\section*{Plane-wave cutoff and Hartree-energy error in a model of MgO}

\subsection*{Problem}

Lengths are measured in bohr, $a_0$, and energies in hartree, $E_h$. Thus $\hbar^2/m_e=E_ha_0^2$, and two electrons at distance $r$ repel with energy $E_ha_0/r$.

A model of MgO has a periodic cubic cell of assumed edge $a=8\,a_0$ and volume $\Omega=a^3$. Its basis contains s-type primitives $e^{-\alpha|\mathbf r-\mathbf A|^2}$ centred on the atoms. The assumed exponents are $\alpha=30\,a_0^{-2}$ for a Mg semicore function, $6\,a_0^{-2}$ for an O function and $0.25\,a_0^{-2}$ for a Mg valence function. All results below belong to this model.

In the Gaussian-and-plane-wave method, products of primitives are placed on grids, and the Hartree energy is summed over plane waves with $G<G_{\max}$. Consider the square of each primitive, normalised to one electron. Discard it, in real and in reciprocal space, where it is below the fraction $\varepsilon=1 \times 10^{-6}$ of its peak.

\begin{enumerate}
\item[(a)] Find the cutoff $E_{\rm cut}=\hbar^2G_{\max}^2/2m_e$ and the largest admissible grid spacing for each product.
\item[(b)] A multigrid has spacings $h_l=2^la/n$, with $l=0,1,2,3$ and $n$ a multiple of 8. Find the smallest $n$ and the number of points per product.
\item[(c)] For $\Omega\to\infty$, find the truncation error in the self-energy of the semicore product, at its own cutoff and at that of the O product. Give the retained Fourier coefficients their analytic values.
\end{enumerate}

\subsection*{Solution}

\paragraph{Hartree energy.}
Write the electron number density as $\rho(\mathbf r)=\sum_{\mathbf G}\rho(\mathbf G)e^{i\mathbf G\cdot\mathbf r}$, summed over reciprocal lattice vectors. A uniform neutralising background removes the term $\mathbf G=0$. Poisson's equation $\nabla^2v=-4\pi E_ha_0\,\rho$ gives $v(\mathbf G)=4\pi E_ha_0\,\rho(\mathbf G)/G^2$, and orthogonality of the plane waves gives
\begin{equation}\label{eq:hartree}
E_H=\frac12\int_\Omega\rho v\,d^3r
=E_ha_0\,2\pi\Omega\sum_{\mathbf G\ne0}\frac{|\rho(\mathbf G)|^2}{G^2}.
\end{equation}

\paragraph{(a) Cutoff and spacing.}
Completing the square turns a product of primitives with exponents $\alpha$ and $\beta$ into one Gaussian of exponent $p=\alpha+\beta$, centred at a point $\mathbf P$. Here $p=2\alpha$, and the normalised product is $(p/\pi)^{3/2}e^{-p|\mathbf r-\mathbf P|^2}$.

\emph{Stop and predict: if $p$ doubles, by what factor does the cutoff rise?}

The Fourier integral of the periodically repeated product factorises into three Gaussian integrals:
\begin{equation}\label{eq:transform}
\rho(\mathbf G)=\frac1\Omega\,e^{-G^2/4p}\,e^{-i\mathbf G\cdot\mathbf P}.
\end{equation}
Setting $e^{-G_{\max}^2/4p}=\varepsilon$ and $\Lambda=\ln(1/\varepsilon)=13.82$ gives
\begin{equation}\label{eq:cutoff}
G_{\max}=2\sqrt{p\Lambda},\qquad E_{\rm cut}=2p\Lambda\,E_ha_0^2.
\end{equation}
The cutoff therefore doubles with $p$.

A grid of spacing $h$ cannot distinguish wave-vector components that differ by $2\pi/h$. The retained sphere has diameter $2G_{\max}$, so its waves remain distinct for spacings up to
\begin{equation}\label{eq:spacing}
h(p)=\frac{\pi}{G_{\max}}=\frac{\pi}{2\sqrt{p\Lambda}}.
\end{equation}
For the semicore product $G_{\max}=57.6\,a_0^{-1}$. Equations~\eqref{eq:cutoff} and~\eqref{eq:spacing} give:
\begin{center}
\begin{tabular}{lccc}
Product & $p$ ($a_0^{-2}$) & $E_{\rm cut}$ ($E_h$) & $h(p)$ ($a_0$)\\
\hline
Mg semicore & $60$ & $1658$ & $0.0546$\\
O & $12$ & $332$ & $0.122$\\
Mg valence & $0.500$ & $13.8$ & $0.598$
\end{tabular}
\end{center}

\paragraph{(b) Points per product.}
\emph{Stop and predict: if each product has its own spacing $h(p)$, which one covers the most points?}

In real space the product falls to the fraction $\varepsilon$ at $r_c=\sqrt{\Lambda/p}$. Averaged over $\mathbf P$, this sphere contains $N=4\pi r_c^3/(3h^3)$ points of the periodically continued grid. Both $r_c$ and $h(p)$ scale as $p^{-1/2}$, so at $h=h(p)$ the count is
\begin{equation}\label{eq:points}
N_*=\frac{4\pi}{3}\left(\frac{2\Lambda}{\pi}\right)^3=\frac{32\Lambda^3}{3\pi^2}=2850,
\end{equation}
the same for every $p$.

The finest grid must resolve the semicore product: $n\ge a/h(p)=146.6$. Hence $n=152$ and $h_0=0.0526\,a_0$. Assign each product to the coarsest level with $h_l\le h(p)$. For $h_0\le h(p)<2h_3$ this ensures $h(p)/2<h_l\le h(p)$, and therefore
\begin{equation}
N_*\le N<8N_*.
\end{equation}
The semicore, O and valence products go to levels $0$, $1$ and $3$, where they cover $3170$, $4440$ and $8150$ points. On the finest grid the valence product would cover $4.17 \times 10^{6}$ points.

\paragraph{(c) Truncation error.}
\emph{Stop and predict: is the fractional energy error closer to $\varepsilon$ or to $\varepsilon^2$?}

Insert Eq.~\eqref{eq:transform} into Eq.~\eqref{eq:hartree}. For $\Omega\to\infty$ the sum becomes $\Omega(2\pi)^{-3}\int4\pi G^2\,dG$, so $\Omega$ and the Coulomb denominator both cancel:
\begin{equation}
E_H(G_{\max})=\frac{E_ha_0}{\pi}\int_0^{G_{\max}}e^{-G^2/2p}\,dG
=E_s\,\mathrm{erf}\!\left(\frac{G_{\max}}{\sqrt{2p}}\right).
\end{equation}
The untruncated self-energy is $E_s=E_ha_0\sqrt{p/2\pi}$, which is $3.09\,E_h$ for the semicore product. Truncation lowers it by $\Delta E=fE_s$, with
\begin{equation}\label{eq:fraction}
f=\mathrm{erfc}(x)=\frac{2}{\sqrt\pi}\int_x^\infty e^{-t^2}\,dt,
\qquad x=\frac{G_{\max}}{\sqrt{2p}}.
\end{equation}
Multiplying the integrand by $t/x\ge1$ gives $f<e^{-x^2}/(x\sqrt\pi)$. At the product's own cutoff $x=\sqrt{2\Lambda}$, so
\begin{equation}
f=1.05 \times 10^{-13}<\frac{\varepsilon^2}{\sqrt{2\pi\Lambda}}=1.07 \times 10^{-13},
\end{equation}
and $\Delta E=3.26 \times 10^{-13}\,E_h$. The factor $\varepsilon^2$ arises because Eq.~\eqref{eq:hartree} is quadratic in the coefficients.

\emph{Stop and predict: does the O cutoff keep the semicore error below the fraction $\varepsilon$?}

Now $G_{\max}=25.8\,a_0^{-1}$, while $p$ remains $60\,a_0^{-2}$. Equation~\eqref{eq:fraction} gives $x=2.35$ and
\begin{equation}
f=8.86 \times 10^{-4}>\varepsilon,\qquad \Delta E=0.00274\,E_h=74.5\ \mathrm{meV}.
\end{equation}
Reaching $f=\varepsilon$ requires $x=3.46$, that is, $E_{\rm cut}=px^2E_ha_0^2=718\,E_h$. This exceeds the O cutoff but is less than half the semicore cutoff of part (a), which imposes $\varepsilon$ on the Fourier amplitude.

How fast does the energy error fall as the cutoff rises? The figure shows $f$ and the relative Fourier amplitude at the cutoff, $e^{-G_{\max}^2/4p}$, against $E_{\rm cut}$ for the semicore product, with $p=60\,a_0^{-2}$ held fixed. Both lie above $\varepsilon$ at the O cutoff, but $f$ crosses it at $718\,E_h$ and is already below $\varepsilon^2$ when the amplitude reaches $\varepsilon$ at the semicore cutoff, $1658\,E_h$.

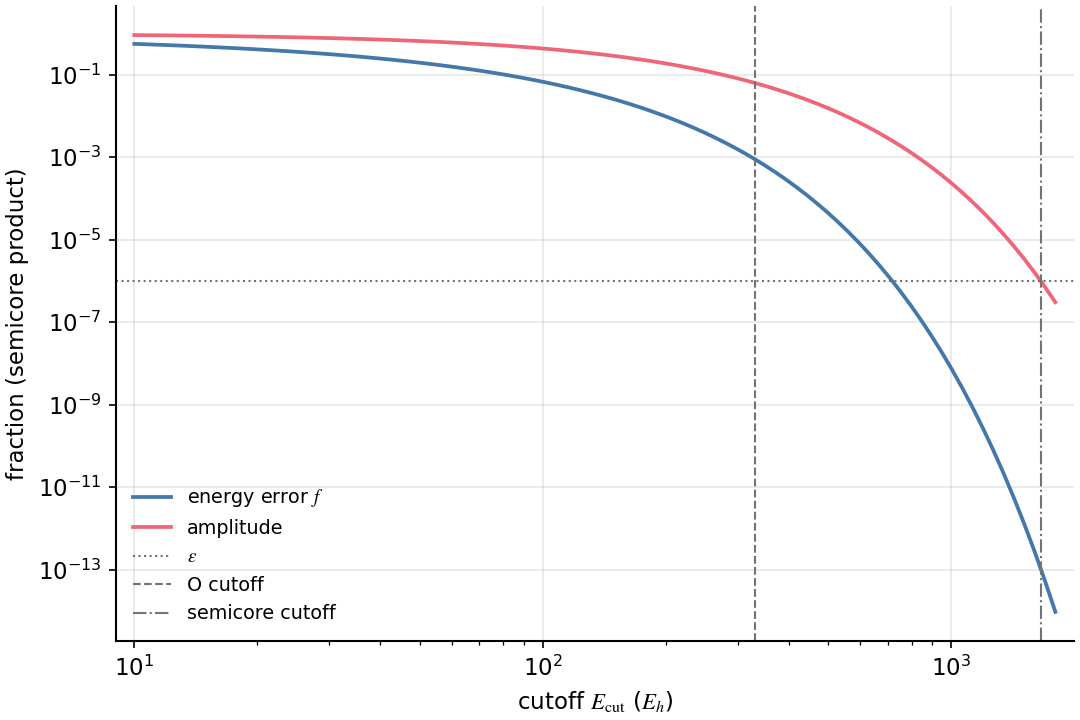

